\section{The second-order symmetry rule of Bader, Pearson and Salem}

A displacement of the nuclei changes the energy of a molecule in two ways: it changes the potential energy of the nuclei and the undisturbed electrons, and it makes the electronic state relax by mixing with other states. The point group of the undisplaced molecule decides which states can take part in the relaxation. We derive this rule twice, from the eigenvalue equation and from the variational principle, and apply it to the broadside approach of $\mathrm{H_2}$ to $\mathrm{I_2}$.

\subsection{Premises and statement}

The nuclei are clamped, and $Q$ is a real displacement from a reference geometry. The spin-free electronic Hamiltonian, nuclear repulsion included, is represented by a Hermitian matrix in an orthonormal basis of finite dimension. We take it to be twice continuously differentiable, so that
\begin{equation}
H(Q)=H_0+QU'+\tfrac12Q^2U''+o(Q^2).
\label{eq:H}
\end{equation}
In a basis that does not move with the nuclei, $U'$ and $U''$ are the matrices of the derivatives of the potential energy $U$ at $Q=0$. For a model Hamiltonian they are the derivatives of its matrix elements. The orthonormal eigenstates of $H_0$ are $|k\rangle$, with energies $E_k$, and $U'_{jk}=\langle j|U'|k\rangle$, likewise for $U''$. The state of interest, $|0\rangle$, is non-degenerate.

Let $G$ be the finite point group of the reference geometry, acting on the electronic states through unitary matrices $D(g)$. The coordinate $Q$ is one component of a set $\mathbf Q=(Q_\alpha)$ that carries a real orthogonal irreducible representation $\Gamma$, the species of $Q$. The other components are held at zero unless the whole set is written. A symmetry operation applied to electrons and nuclei together leaves the Hamiltonian unchanged:
\begin{equation}
D(g)H(\mathbf Q)D(g)^\dagger=H\bigl(\Gamma(g)\mathbf Q\bigr).
\label{eq:cov}
\end{equation}
In particular $H_0$ commutes with each $D(g)$, and its eigenstates can be chosen to belong to irreducible representations $\Gamma_k$. Being non-degenerate, $|0\rangle$ carries a one-dimensional representation $\Gamma_0$, with $D(g)|0\rangle=\chi_0(g)|0\rangle$ and $|\chi_0|=1$. The product $\Gamma_0\otimes\Gamma$ is then irreducible.

The result to be proved is the expansion
\begin{equation}
E(Q)=E_0+QU'_{00}+\frac{Q^2}{2}U''_{00}
+Q^2\sum_{k\ne0}\frac{|U'_{0k}|^2}{E_0-E_k}+o(Q^2),
\label{eq:E}
\end{equation}
together with two selection rules:
\begin{align}
U'_{00}&=0\quad\text{unless $\Gamma$ is totally symmetric},\label{eq:rule1}\\
U'_{0k}&=0\quad\text{unless }\Gamma_k=\Gamma_0\otimes\Gamma.\label{eq:rule2}
\end{align}
We define the curvature $K$ as twice the coefficient of $Q^2$,
\begin{equation}
K=U''_{00}-2\sum_{k\ne0}\frac{|U'_{0k}|^2}{E_k-E_0}.
\label{eq:K}
\end{equation}
The first term is the curvature with the electronic state frozen, and the second is the relaxation term.

\subsection{First derivation: expansion of the eigenvalue equation}

We solve $H(Q)\psi=E\psi$ with the normalisation $\langle0|\psi\rangle=1$. Because $E_0$ is a simple eigenvalue, the Jacobian of these equations with respect to $\psi$ and $E$ is invertible at $Q=0$. By the implicit function theorem there is a twice differentiable solution near $Q=0$,
\begin{align}
\psi&=|0\rangle+Q\psi^{(1)}+Q^2\psi^{(2)}+o(Q^2),\\
E&=E_0+QE^{(1)}+Q^2E^{(2)}+o(Q^2),
\end{align}
in which $\psi^{(1)}$ and $\psi^{(2)}$ are orthogonal to $|0\rangle$. Inserting these expansions and equating the coefficients of $Q$ and of $Q^2$ gives the Rayleigh--Schr\"odinger equations
\begin{align}
(H_0-E_0)\psi^{(1)}&=(E^{(1)}-U')|0\rangle,\label{eq:rs1}\\
(H_0-E_0)\psi^{(2)}&=(E^{(1)}-U')\psi^{(1)}+\bigl(E^{(2)}-\tfrac12U''\bigr)|0\rangle.\label{eq:rs2}
\end{align}
Both left-hand sides are annihilated by $\langle0|$. Projection of Eq.~\eqref{eq:rs1} on $\langle0|$ therefore gives $E^{(1)}=U'_{00}$, and projection on $\langle k|$ with $k\ne0$ gives $(E_k-E_0)\langle k|\psi^{(1)}\rangle=-U'_{k0}$. Hence
\begin{equation}
\psi^{(1)}=\sum_{k\ne0}\frac{U'_{k0}}{E_0-E_k}\,|k\rangle.
\end{equation}
Projection of Eq.~\eqref{eq:rs2} on $\langle0|$ yields
\begin{equation}
E^{(2)}=\tfrac12U''_{00}+\langle0|U'|\psi^{(1)}\rangle
=\tfrac12U''_{00}+\sum_{k\ne0}\frac{U'_{0k}U'_{k0}}{E_0-E_k}.
\end{equation}
Since $U'_{k0}$ is the complex conjugate of $U'_{0k}$, this proves Eq.~\eqref{eq:E}.

The selection rules follow from the individual matrix elements. With $U'_\alpha=\partial H/\partial Q_\alpha$ at the origin, the linear terms of Eq.~\eqref{eq:cov} read
\begin{equation}
D(g)U'_\alpha D(g)^\dagger=\sum_\beta\Gamma_{\beta\alpha}(g)\,U'_\beta .
\end{equation}
Label the partners of a level of species $\Gamma_k$ as $|k\mu\rangle$, with representation matrices $\Gamma^{(k)}_{\nu\mu}(g)$. Insert $D^\dagger D=1$ on both sides of $U'_\alpha$ in a matrix element and average over the $|G|$ operations:
\begin{equation}
\langle k\mu|U'_\alpha|0\rangle=\sum_{\nu,\beta}
\Bigl[\frac1{|G|}\sum_g\Gamma^{(k)}_{\nu\mu}(g)^*\,\chi_0(g)\Gamma_{\beta\alpha}(g)\Bigr]
\langle k\nu|U'_\beta|0\rangle .
\end{equation}
By the great orthogonality theorem the bracket vanishes unless the irreducible representations $\Gamma_k$ and $\Gamma_0\otimes\Gamma$ are equivalent, which is rule~\eqref{eq:rule2}. For $k=0$ the phases $\chi_0^*\chi_0$ cancel and the bracket is the group average of $\Gamma_{\beta\alpha}$. This vanishes unless $\Gamma$ is totally symmetric, which is rule~\eqref{eq:rule1}.

\subsection{Second derivation: variational bounds}

Now let $|0\rangle$ be the ground state and $E(Q)$ the lowest eigenvalue of $H(Q)$. We enclose $E(Q)$ between two parabolas without solving an eigenvalue equation. Put $L=H_0-E_0$. On the subspace orthogonal to $|0\rangle$ it obeys $\langle x|L|x\rangle\ge\Delta\|x\|^2$, where $\Delta>0$ is the lowest excitation energy. For a real constant $c$ define
\begin{equation}
M_c(Q)=H(Q)-\bigl(E_0+QU'_{00}+cQ^2\bigr).
\end{equation}
By the variational principle, $E(Q)$ lies below the parabola in parentheses if $M_c$ has a negative expectation value in some state. It lies on or above the parabola if $M_c$ has none.

For $Q\ne0$, any vector with a component along $|0\rangle$ is a multiple of $\Phi=|0\rangle+Qx$ with $x$ orthogonal to $|0\rangle$. Using Eq.~\eqref{eq:H} and $L|0\rangle=0$, we find that the terms linear in $Q$ cancel:
\begin{equation}
\langle\Phi|M_c|\Phi\rangle=Q^2\bigl[\tfrac12U''_{00}-c+J(x)\bigr]+r,
\label{eq:form}
\end{equation}
where
\begin{equation}
J(x)=\langle x|L|x\rangle+2\,\mathrm{Re}\,\langle x|U'|0\rangle .
\end{equation}
The remainder consists of a term $o(Q^2)$ independent of $x$ and terms of order $Q^3\|x\|$ and $Q^3\|x\|^2$. Thus $|r|\le\delta(Q)\,Q^2(1+\|x\|^2)$, with $\delta(Q)\to0$ independently of $x$.

Let $P=1-|0\rangle\langle0|$, and let $L^{-1}$ be the inverse of $L$ on the range of $P$. Completing the square gives
\begin{equation}
J(x)=J_*+\langle x-x_*|L|x-x_*\rangle,
\label{eq:square}
\end{equation}
with
\begin{equation}
x_*=-L^{-1}PU'|0\rangle,\qquad J_*=-\langle0|U'PL^{-1}PU'|0\rangle .
\label{eq:min}
\end{equation}
So $J$ has the unique minimiser $x_*$. Put $c_*=\tfrac12U''_{00}+J_*$.

If $c>c_*$, choose $x=x_*$. The bracket in Eq.~\eqref{eq:form} equals $c_*-c<0$ and outweighs the remainder for small $Q$, so $E(Q)$ lies below the parabola. If $c<c_*$, the bracket is at least $c_*-c+\Delta\|x-x_*\|^2$. This is positive and grows quadratically with $x$, so it exceeds $m(1+\|x\|^2)$ for some constant $m>0$. Once $\delta(Q)<m$, the expectation value is positive for every $x$. By continuity it is also non-negative for vectors orthogonal to $|0\rangle$, and $E(Q)$ lies on or above the parabola. Since $c$ can approach $c_*$ from either side,
\begin{equation}
\lim_{Q\to0}\frac{E(Q)-E_0-QU'_{00}}{Q^2}=\tfrac12U''_{00}+J_* .
\end{equation}
Inserting $PL^{-1}P=\sum_{k\ne0}|k\rangle\langle k|/(E_k-E_0)$ in $J_*$ gives Eq.~\eqref{eq:E}.

On this route the selection rules come from the invariance of the minimum problem. By Eq.~\eqref{eq:cov}, $H(\mathbf Q)$ and $H(\Gamma(g)\mathbf Q)$ have the same spectrum, so $E(\Gamma(g)\mathbf Q)=E(\mathbf Q)$. The expansion just proved holds along any direction and has the linear term $\mathbf b\cdot\mathbf Q$, where $b_\alpha=\langle0|\partial H/\partial Q_\alpha|0\rangle$. The vector $\mathbf b$ must therefore be unchanged by every $\Gamma(g)$. A non-zero invariant vector spans an invariant line, which in an irreducible representation must be the whole space. Hence $\mathbf b=0$ unless $\Gamma$ is totally symmetric, which is rule~\eqref{eq:rule1}.

For a direction $\mathbf n$, write $J(x;\mathbf n)$ for the functional built with the derivative of $H$ along $\mathbf n$. Equation~\eqref{eq:cov} and $D|0\rangle=\chi_0|0\rangle$ give
\begin{equation}
J\bigl(\chi_0^*D(g)x;\Gamma(g)\mathbf n\bigr)=J(x;\mathbf n).
\end{equation}
The map $x\mapsto\chi_0^*Dx$ thus carries the minimiser for $\mathbf n$ into a minimiser for $\Gamma\mathbf n$. Minimisers are unique, so
\begin{equation}
D(g)\,x_*(\mathbf n)=\chi_0(g)\,x_*\bigl(\Gamma(g)\mathbf n\bigr).
\end{equation}
As $x_*$ is linear in $\mathbf n$, the relaxation vectors either vanish or carry the representation $\Gamma_0\otimes\Gamma$. They are then orthogonal to the eigenstates of every other species. From Eq.~\eqref{eq:min}, $U'_{k0}=-(E_k-E_0)\langle k|x_*\rangle$ for $k\ne0$, and rule~\eqref{eq:rule2} follows.

\subsection{What each route assumes}

Both routes use clamped nuclei, a finite Hermitian matrix, the covariance~\eqref{eq:cov} and a non-degenerate state, and both describe the limit $Q\to0$. The non-degeneracy cannot be dropped. The two-state Hamiltonian
\begin{equation}
H(Q)=\begin{pmatrix}0&\lambda Q\\ \lambda Q&0\end{pmatrix}
\end{equation}
obeys Eq.~\eqref{eq:cov} with $D=\mathrm{diag}(1,-1)$ and $Q\to-Q$. Its lower eigenvalue $-|\lambda Q|$ nevertheless falls linearly along this non-totally-symmetric coordinate.

The first route needs a differentiable eigenvector, which the implicit function theorem supplies, and it uses the orthogonality theorem. It makes no assumption about the order of the levels. It therefore covers a non-degenerate excited state as well, for which the coupled states lying below $E_0$ raise the curvature and those lying above lower it.

The second route needs $|0\rangle$ to be the lowest state, because it rests on the positivity of $L$. It assumes no expansion of the eigenvector, uses no smoothness beyond Eq.~\eqref{eq:H}, and obtains the symmetry of the relaxation from the uniqueness of a minimum. It also gives a bound that requires no excited eigenstates. For any $x$ we have $K\le U''_{00}+2J(x)$. Taking $x$ proportional to a trial vector $\phi$ orthogonal to $|0\rangle$ and optimising the factor gives
\begin{equation}
K\le U''_{00}-\frac{2\,|\langle\phi|U'|0\rangle|^2}{\langle\phi|L|\phi\rangle}.
\label{eq:upper}
\end{equation}
A negative right-hand side is sufficient for negative curvature.

Neither route fixes the sign of $U''_{00}$: adding a multiple of $|\mathbf Q|^2$ times the unit matrix to $H$ shifts it at will and preserves every premise. We now add the premise $U''_{00}>0$ and consider a ground state. If no excited state has the species $\Gamma_0\otimes\Gamma$, then $K=U''_{00}>0$. Otherwise let $\Delta_\Gamma$ be the lowest excitation energy of that species. Each non-zero term in Eq.~\eqref{eq:K} has a denominator of at least $\Delta_\Gamma$, so
\begin{equation}
K\ge U''_{00}-\frac{2S}{\Delta_\Gamma},\qquad
S=\sum_{k\ne0}|U'_{0k}|^2=\langle0|U'^2|0\rangle-(U'_{00})^2 .
\end{equation}
Negative curvature therefore requires an excited state of species $\Gamma_0\otimes\Gamma$ that is low in the sense
\begin{equation}
\Delta_\Gamma<\frac{2S}{U''_{00}} .
\end{equation}

\subsection{Transition densities and frontier orbitals}

In a fixed basis, $U'$ is a constant plus a one-electron operator $\sum_ju(\mathbf r_j)$. Here $u$ is the derivative of the electron--nuclear attraction and has the species of $Q$. For $k\ne0$,
\begin{equation}
U'_{0k}=\int\rho_{0k}(\mathbf r)\,u(\mathbf r)\,d^3r,\qquad
\rho_{0k}(\mathbf r)=\langle0|\sum_j\delta(\mathbf r-\mathbf r_j)|k\rangle .
\end{equation}
The transition density $\rho_{0k}$ has the species $\Gamma_0^*\otimes\Gamma_k$. Rule~\eqref{eq:rule2} thus says that the transition density must have the symmetry of $Q$.

To express this in orbitals, assume independent electrons: the energy is the sum of the occupied eigenvalues of a one-electron matrix $h(Q)$, plus a core energy that depends on the geometry. Let the orbitals $\varphi_i$ be real, with energies $\varepsilon_i$, and let the ground state be a closed shell with a positive gap between the highest occupied orbital (HOMO) and the lowest unoccupied orbital (LUMO). This state is totally symmetric. A spin-free one-electron operator connects it to the singlet single excitations $i\to a$ and to no other excited configuration. The two spin components add to give
\begin{equation}
\rho_{0k}=\sqrt2\,\varphi_i\varphi_a,\qquad U'_{0k}=\sqrt2\,u_{ia},\qquad E_k-E_0=\varepsilon_a-\varepsilon_i,
\end{equation}
where $u_{ia}$ is the matrix element of $dh/dQ$. Equation~\eqref{eq:K} becomes
\begin{equation}
K=U''_{00}-4\sum_i^{\mathrm{occ}}\sum_a^{\mathrm{unocc}}\frac{u_{ia}^2}{\varepsilon_a-\varepsilon_i}.
\label{eq:orb}
\end{equation}
The HOMO--LUMO pair has the smallest denominator. It drops out of the sum unless the product of the two orbital species contains $\Gamma$.

\subsection{Broadside approach of $\mathrm{H_2}$ to $\mathrm{I_2}$}

Place the four atoms in the $yz$ plane as a trapezoid, with both bonds parallel to $y$ and the twofold axis $z$ through their midpoints. The group is $C_{2v}$, and we take $B_1$ to transform as $x$ and $B_2$ as $y$. Under $E$, $C_2$, $\sigma(xz)$ and $\sigma(yz)$ the Cartesian displacements have the characters $12,0,0,4$ and reduce to $4A_1+2A_2+2B_1+4B_2$. Removal of the translations and rotations leaves $3A_1+A_2+2B_2$. The $A_1$ coordinates are the two bond lengths and the separation of the molecules. By rule~\eqref{eq:rule1}, the energy of a non-degenerate state has no slope along the other three.

Assume a valence model with a $1s$ orbital on each hydrogen, three $5p$ orbitals on each iodine and twelve electrons. In the reactants the two $\sigma^*$ orbitals, both of species $b_2$, are taken to be the empty ones. The occupied orbitals then give the following transition densities.
\begin{center}
\begin{tabular}{lcc}
Occupied orbital & Species & Product with $\sigma^*$\\ \hline
$\sigma(\mathrm{H_2})$, $\sigma(\mathrm{I_2})$, in-plane $\pi(\mathrm{I_2})$ & $a_1$ & $B_2$\\
in-plane $\pi^*(\mathrm{I_2})$ & $b_2$ & $A_1$\\
out-of-plane $\pi(\mathrm{I_2})$ & $b_1$ & $A_2$\\
out-of-plane $\pi^*(\mathrm{I_2})$ & $a_2$ & $B_1$
\end{tabular}
\end{center}
A concerted exchange that keeps the $C_{2v}$ symmetry follows an $A_1$ coordinate. The transfers from the $\sigma$ orbital of either molecule to the $\sigma^*$ orbital of the other, which would weaken both bonds, have $B_2$ densities and cannot soften this motion. The $A_1$ excitations start from the in-plane $\pi^*$ orbital, so they take electrons from an I--I antibonding orbital and from no bonding one.

Let each product HI molecule have a filled $\sigma$ orbital and two lone pairs. Their symmetric and antisymmetric combinations comprise two $a_1$, two $b_2$, one $b_1$ and one $a_2$ orbital, whereas the reactants have three $a_1$ and one $b_2$ orbital filled. Along a $C_{2v}$ path $h$ is block diagonal by species and its eigenvalues are continuous, so these counts cannot change while the gap is open. The gap must close on the way, and in this sense the concerted exchange is symmetry-forbidden in the orbital model.

\subsection{A four-orbital model}

To evaluate the relaxation term, keep four electrons in four orthonormal $\sigma$-type orbitals: $f_1,f_2$ on the hydrogens and $f_3,f_4$ on the iodines, each pair exchanged by $\sigma(xz)$. Assume site energies $+d$ and $-d$, one resonance integral $-t$ for both molecules, with $t>d>0$, and a resonance integral $-s$ for the contacts 1--3 and 2--4. The parameter $s>0$ measures the $A_1$ approach. A $B_2$ coordinate $Q$ strengthens one contact and weakens the other at an assumed constant rate $\lambda$:
\begin{equation}
h=\begin{pmatrix}
d&-t&-s-\lambda Q&0\\
-t&d&0&-s+\lambda Q\\
-s-\lambda Q&0&-d&-t\\
0&-s+\lambda Q&-t&-d
\end{pmatrix}.
\end{equation}
The core energy is assumed to be $V(s)+\tfrac12K_0Q^2$, so that $U''_{00}=K_0>0$ for this coordinate.

Define $\eta_\pm=(f_1\pm f_2)/\sqrt2$ and $\zeta_\pm=(f_3\pm f_4)/\sqrt2$, and put $R=\sqrt{d^2+s^2}$, $\cos2\theta=d/R$ and $\sin2\theta=s/R$. At $Q=0$ the orbitals and their energies are
\begin{equation}
\begin{aligned}
1a_1&=\sin\theta\,\eta_++\cos\theta\,\zeta_+, &\varepsilon&=-t-R,\\
2a_1&=\cos\theta\,\eta_+-\sin\theta\,\zeta_+, &\varepsilon&=-t+R,\\
1b_2&=\sin\theta\,\eta_-+\cos\theta\,\zeta_-, &\varepsilon&=t-R,\\
2b_2&=\cos\theta\,\eta_--\sin\theta\,\zeta_-, &\varepsilon&=t+R.
\end{aligned}
\end{equation}
For $s<s_c=\sqrt{t^2-d^2}$ the HOMO is $2a_1$ and the LUMO is $1b_2$, with the gap $2(t-R)$. All four single excitations have $B_2$ densities. The relaxation term for the $A_1$ approach is therefore zero, however small the gap, in agreement with the total energy $-4t+V(s)$. At $s_c$ the levels cross, and beyond it the energy is $-4R+V(s)$.

For the $B_2$ coordinate, $dh/dQ$ connects $\eta_+$ with $\zeta_-$ and $\eta_-$ with $\zeta_+$, each with the element $-\lambda$. Hence
\begin{equation}
u_{2a_1,1b_2}=u_{1a_1,2b_2}=-\frac{\lambda d}{R},\qquad
u_{2a_1,2b_2}=-u_{1a_1,1b_2}=\frac{\lambda s}{R}.
\end{equation}
For $s<s_c$, Eq.~\eqref{eq:orb} gives $K=K_0+K_{\mathrm{HL}}+K_{\mathrm{rest}}$, where the HOMO--LUMO term and the sum of the other three are
\begin{equation}
K_{\mathrm{HL}}=-\frac{2\lambda^2d^2}{R^2(t-R)},\qquad
K_{\mathrm{rest}}=-\frac{2\lambda^2d^2}{R^2(t+R)}-\frac{4\lambda^2s^2}{R^2t}.
\end{equation}
Adding them, we obtain
\begin{equation}
K=K_0-\frac{4\lambda^2}{t}\Bigl(1+\frac{d^2}{t^2-R^2}\Bigr).
\label{eq:model}
\end{equation}
The secular equation provides a check. With $w=t^2+R^2+\lambda^2Q^2$ it reads
\begin{equation}
\varepsilon^4-2w\varepsilon^2+w^2-4t^2R^2-4s^2\lambda^2Q^2=0,
\end{equation}
and twice the sum of its two negative roots is
\begin{equation}
E_{\mathrm{orb}}=-2\Bigl[2w+2\sqrt{w^2-4t^2R^2-4s^2\lambda^2Q^2}\Bigr]^{1/2}.
\end{equation}
For $R<t$ its second derivative at $Q=0$ equals $K-K_0$ as given by Eq.~\eqref{eq:model}.

For $s<s_c$ the curvature falls monotonically as $s$ grows. Put $\kappa=K_0t/(4\lambda^2)$ and suppose $\kappa>t^2/(t^2-d^2)$, so that $K>0$ for small $s$. Then $K$ changes sign at
\begin{equation}
s_*=\sqrt{t^2-\frac{\kappa d^2}{\kappa-1}}<s_c .
\end{equation}
Because $|K_{\mathrm{rest}}|<4\lambda^2/t<K_0$, the HOMO--LUMO term is needed for this change of sign. If $d$ is set to zero, that term vanishes for $s>0$ although the $C_{2v}$ rule allows it, and $K$ stays positive up to the crossing. The $C_{2v}$ condition is thus necessary for negative curvature but not sufficient.

Take the assumed values $t=3$~eV, $d=1$~eV, $\lambda=2$~eV/\AA\ and $K_0=8$~eV/\AA$^2$. The results below belong to this model and are not properties of the real molecules. Curvatures are in eV/\AA$^2$.
\begin{center}
\begin{tabular}{ccccc}
$s$ (eV) & Gap (eV) & $K_{\mathrm{HL}}$ & $K_{\mathrm{rest}}$ & $K$\\ \hline
1.00 & 3.17 & $-2.52$ & $-3.57$ & $1.90$\\
2.50 & 0.61 & $-3.59$ & $-4.79$ & $-0.38$\\
2.75 & 0.15 & $-12.66$ & $-4.87$ & $-9.52$
\end{tabular}
\end{center}
In the first row the trapezoid is stable along $Q$. In the second the curvature is negative, but neither $K_{\mathrm{HL}}$ nor $K_{\mathrm{rest}}$ alone outweighs $K_0$. In the third, the bound~\eqref{eq:upper} with $\phi$ the HOMO--LUMO singlet already proves the instability. The curvature passes through zero at $s_*=2.45$~eV, where the gap is still 0.708~eV, and the levels cross at $s_c=2.83$~eV. Between these values a small $B_2$ displacement of either sign lowers the energy at fixed $s$ and reduces the symmetry from $C_{2v}$ to $C_s$. Since $|K_{\mathrm{rest}}|<K_0$, this instability needs the frontier excitation that cannot assist the symmetric approach.

The division of the relaxation term into $K_{\mathrm{HL}}$ and $K_{\mathrm{rest}}$ is followed in the figure up to $s=2.75$~eV, just short of the crossing, for the same $t$, $d$, $\lambda$ and $K_0$. Without the HOMO--LUMO term the curvature $K_0+K_{\mathrm{rest}}$ falls slowly and stays positive, whereas $K_0+K_{\mathrm{HL}}$ drops steeply as the gap closes. The latter is still positive at $s_*=2.45$~eV, where the full $K$ changes sign, so the frontier pair alone would place the onset of the instability too late.

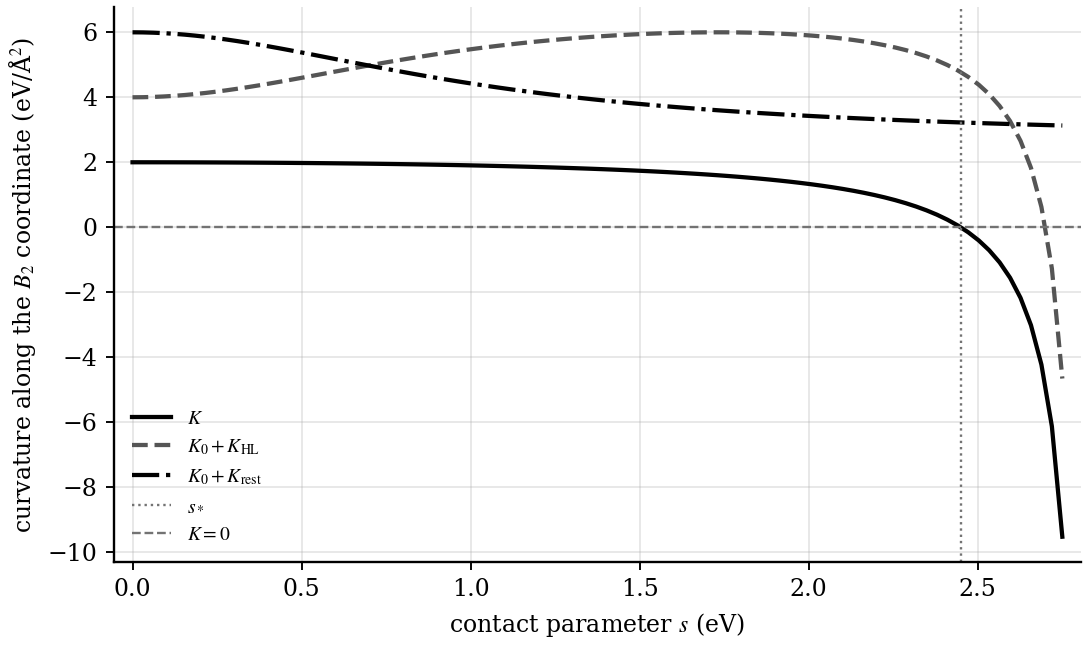

